# Spherical averaging of one electron in a degenerate shell

**Conventions.** The Hamiltonian $H$ is non-relativistic and spin-free. A shell has $2l+1$ orbitals $\varphi_m=R(r)Y_{lm}$ with a common real radial function $R$. One spin-up electron occupies it, and spherical averaging gives every orbital the occupation $f=1/(2l+1)$. The Coulomb repulsion is $v(1,2)=E_ha_0/r_{12}$.

## Problem 1. What must the averaged energy be?

Let $\Psi_m$ be orthonormal $N$-electron states that share the lowest energy $E_0$ of $H$ in a given state space. Let $x$ be the spin density or the one-body density matrix; both are linear in the density operator $\Gamma$. Define the exact functional by

$$E[x]=\min_{\Gamma\to x}\mathrm{Tr}\,\Gamma H ,$$

where $\Gamma$ runs over all density operators of the state space that yield $x$. Find $E[\bar x]$ for $\bar x=\sum_m w_mx_m$, with $w_m\ge0$ and $\sum_m w_m=1$.

**Solution.** The variational principle gives $\mathrm{Tr}\,\Gamma H\ge E_0$ for every $\Gamma$, hence $E[\bar x]\ge E_0$. The operator $\bar\Gamma=\sum_m w_m|\Psi_m\rangle\langle\Psi_m|$ yields $\bar x$ and has

$$\mathrm{Tr}\,\bar\Gamma H=\sum_m w_mE_0=E_0 .$$

Therefore $E[\bar x]=E_0$. The same argument with a single weight equal to 1 gives $E[x_m]=E_0$. This is the constancy condition: averaging over degenerate states costs no energy.

## Problem 2. What does a Hartree-Fock-like functional give?

Insert the averaged density matrix into

$$E_{\rm HF}[\gamma]=\mathrm{Tr}\,h\gamma+\tfrac12\iint v(1,2)\,[\gamma(1,1)\gamma(2,2)-\gamma(1,2)\gamma(2,1)] ,$$

where the arguments include spin. Take $\gamma_m=\gamma_c+\varphi_m\varphi_m^*$ with the same closed-shell core $\gamma_c$ for all $m$, and $\bar\gamma=f\sum_m\gamma_m$. Find

$$\Delta=E_{\rm HF}[\bar\gamma]-f\sum_mE_{\rm HF}[\gamma_m].$$

**Solution.** Sort the terms by their order in the shell part of $\gamma$.

- Order zero: the core energy is common to all terms and cancels.
- Order one: the one-electron energy and the core-shell interaction are linear, so they cancel in $\Delta$.
- Order two: the shell-shell interaction remains.

With

$$U_{mm'}=\iint|\varphi_m(1)|^2\,v\,|\varphi_{m'}(2)|^2,\qquad
J_{mm'}=\iint\varphi_m^*(1)\varphi_{m'}(1)\,v\,\varphi_{m'}^*(2)\varphi_m(2),$$

a pure state contributes $\frac12(U_{mm}-J_{mm})=0$. The average contributes

$$\Delta=\frac{f^2}{2}\sum_{m,m'}(U_{mm'}-J_{mm'}).$$

The diagonal terms vanish. What remains is the repulsion between alternative positions $m\ne m'$ of one and the same electron.

## Problem 3. Express the error by $U$ and $J$

Define $U$ as the mean of $U_{mm'}$ over all $(2l+1)^2$ ordered pairs. Define $J$ by requiring that $U-J$ be the mean of $U_{mm'}-J_{mm'}$ over the ordered pairs with $m\ne m'$. Find $\Delta$.

**Solution.** There are $2l(2l+1)$ ordered pairs with $m\neq m'$, so

$$\Delta=\frac{1}{2(2l+1)^2}\,2l(2l+1)(U-J),$$

$$\boxed{\Delta=\frac{l}{2l+1}\,(U-J)}$$

For $l=0$ there is no second orbital and $\Delta=0$. For $p^1$ the factor is $1/3$, and for $d^1$ it is $2/5$.

## Problem 4. Reduce $U$ and $J$ to Slater integrals

Use

$$F^k=E_ha_0\int_0^\infty\!\!\int_0^\infty R^2(r_1)R^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,r_1^2r_2^2\,dr_1dr_2 .$$

**Solution.** Let $\omega$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and $x=\cos\omega$. The addition theorem gives

$$\sum_mY_{lm}^*(1)Y_{lm}(2)=\frac{2l+1}{4\pi}P_l(x),\qquad
\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(x).$$

For a function of $x$ alone, the integral over both solid angles is $8\pi^2\int_{-1}^1dx$. Hence

$$\sum_{m,m'}U_{mm'}=(2l+1)^2\sum_kF^k\,\tfrac12\!\int_{-1}^1\!P_k\,dx=(2l+1)^2F^0,$$

$$\sum_{m,m'}J_{mm'}=(2l+1)^2\sum_kc_kF^k,\qquad c_k=\tfrac12\int_{-1}^1P_l^2P_k\,dx .$$

The first line gives $U=F^0$. Since $c_0=1/(2l+1)$, subtracting the sums and dividing by $2l(2l+1)$ gives

$$U-J=F^0-\frac{2l+1}{2l}\sum_{k>0}c_kF^k .$$

- $p$ shell: $c_2=2/15$, so $J=F^2/5$.
- $d$ shell: $c_2=c_4=2/35$, so $J=(F^2+F^4)/14$.

The errors are

$$\Delta_{p^1}=\tfrac13\left(F^0-\tfrac15F^2\right),\qquad
\Delta_{d^1}=\tfrac25\left(F^0-\tfrac1{14}(F^2+F^4)\right).$$

## Problem 5. How does the error grow during averaging?

Give the real orbitals $p_x,p_y,p_z$ the occupations $n_x,n_y,n_z\ge0$ with sum 1. Find the error for any such set and locate its maximum.

**Solution.** Rotations that permute the axes carry each pair of different real orbitals into any other pair. All three pairs therefore share one value $D$ of $U_{ij}-J_{ij}$. The full sum over the shell depends on $\sum_m\varphi_m(1)\varphi_m^*(2)$, which is the same in the real and the complex basis. Thus $6D=6(U-J)$, so $D=U-J$ and

$$\Delta(n)=\tfrac12(U-J)\sum_{i\ne j}n_in_j=\tfrac12(U-J)\Big(1-\sum_in_i^2\Big).$$

Since $r_<^2/r_>^3\le1/r_>$, one has $F^2\le F^0$, and so $U-J>0$. The Cauchy-Schwarz inequality gives $\sum_in_i^2\ge1/3$, with equality at equal occupations. The spherical average therefore has the largest error, $(U-J)/3$, and a pure real orbital has none.

On the path $n_z=1-2t/3$, $n_x=n_y=t/3$, with $0\le t\le1$,

$$\Delta(t)=\frac{2t-t^2}{3}(U-J).$$

The exact functional gives a horizontal line here. The Hartree-Fock-like one rises with initial slope $2(U-J)/3$ and levels off at $t=1$. With the orbitals fixed, it thus favours a pure, non-spherical density over the average.

The Hartree-Fock-like curve climbs fastest at the pure orbital and flattens towards 1/3 at the spherical average, while the exact one stays at zero. Plotted is the energy error in units of $U-J$ along this path, from $p_z$ alone at $t=0$ to equal occupations at $t=1$, with the orbitals held fixed.

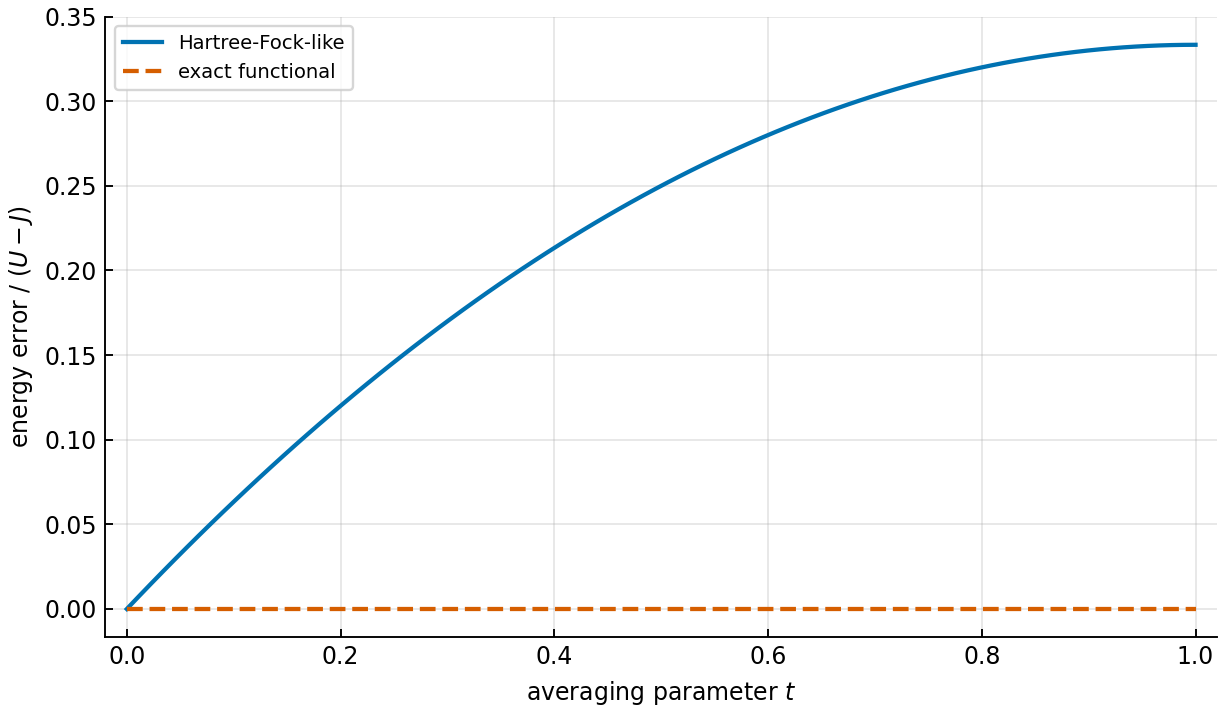

## Problem 6. Slater integrals of a nodeless 2p orbital

Take $R(r)\propto r\,e^{-\zeta r}$. Find $F^0$, $F^2$ and $\Delta$ as functions of $\zeta$.

**Solution.** With $s=2\zeta r$, the normalised radial density is $s^4e^{-s}/24$ per unit $s$. The regions $r_1<r_2$ and $r_1>r_2$ contribute equally, so $F^k=g_k\,\zeta a_0E_h$ with

$$g_k=\frac{4}{24^2}\int_0^\infty ds\,s^{3-k}e^{-s}\int_0^sdu\,u^{4+k}e^{-u}.$$

The inner integral is

$$(4+k)!\Big(1-e^{-s}\sum_{j=0}^{4+k}\frac{s^j}{j!}\Big).$$

Integrating over $s$ term by term gives

$$g_k=\frac{4\,(4+k)!}{24^2}\left[(3-k)!-\sum_{j=0}^{4+k}\frac{(3-k+j)!}{j!\;2^{\,4-k+j}}\right].$$

The sums give $2^8g_0=$ 93 and $2^8g_2=$ 45. Hence

$$U-J=\left(g_0-\tfrac15g_2\right)\zeta a_0E_h=\tfrac{21}{64}\,\zeta a_0E_h,\qquad
\Delta=\tfrac{7}{64}\,\zeta a_0E_h .$$

## Problem 7. Boron, 2p¹

Model an isolated boron atom by a fixed closed core $1s^22s^2$ and one spin-up electron in the 2p orbital of Problem 6, with the assumed exponent $\zeta=$ 1.2 $a_0^{-1}$. Find the energy error of the spherical average.

**Solution.** The state space is spanned by the three determinants $\Psi_m$ that add $2p_m$ to the core. The core is spherical and $H$ is invariant under rotations, so the three are degenerate with a common energy $E_0$. Problem 1 then gives $E_0$ for the exact functional of this model, averaged or not.

For a single determinant, $E_{\rm HF}[\gamma_m]=\langle\Psi_m|H|\Psi_m\rangle=E_0$. The whole of $\Delta=E_{\rm HF}[\bar\gamma]-E_0$ is therefore an error of averaging. The model values are:

| Quantity | Value (eV) |
|---|---|
| $F^0=U$ | 11.9 |
| $F^2$ | 5.74 |
| $J=F^2/5$ | 1.15 |
| $U-J$ | 10.7 |

Problem 5 turns them into errors for three distributions of the same electron:

| $(n_x,n_y,n_z)$ | Factor of $U-J$ | Hartree-Fock-like error (eV) | Exact-functional error (eV) |
|---|---|---|---|
| $(0,0,1)$ | 0 | 0 | 0 |
| $(1/2,1/2,0)$ | $1/4$ | 2.68 | 0 |
| $(1/3,1/3,1/3)$ | $1/3$ | 3.57 | 0 |

For the spherical boron model,

$$\Delta_{\rm B}=\tfrac13\left(F^0-\tfrac15F^2\right)=\tfrac7{64}\,\zeta a_0E_h ,$$

which is 3.57 eV above $E_0$. The error is proportional to $\zeta$, so a relative change of the assumed exponent changes it by the same fraction.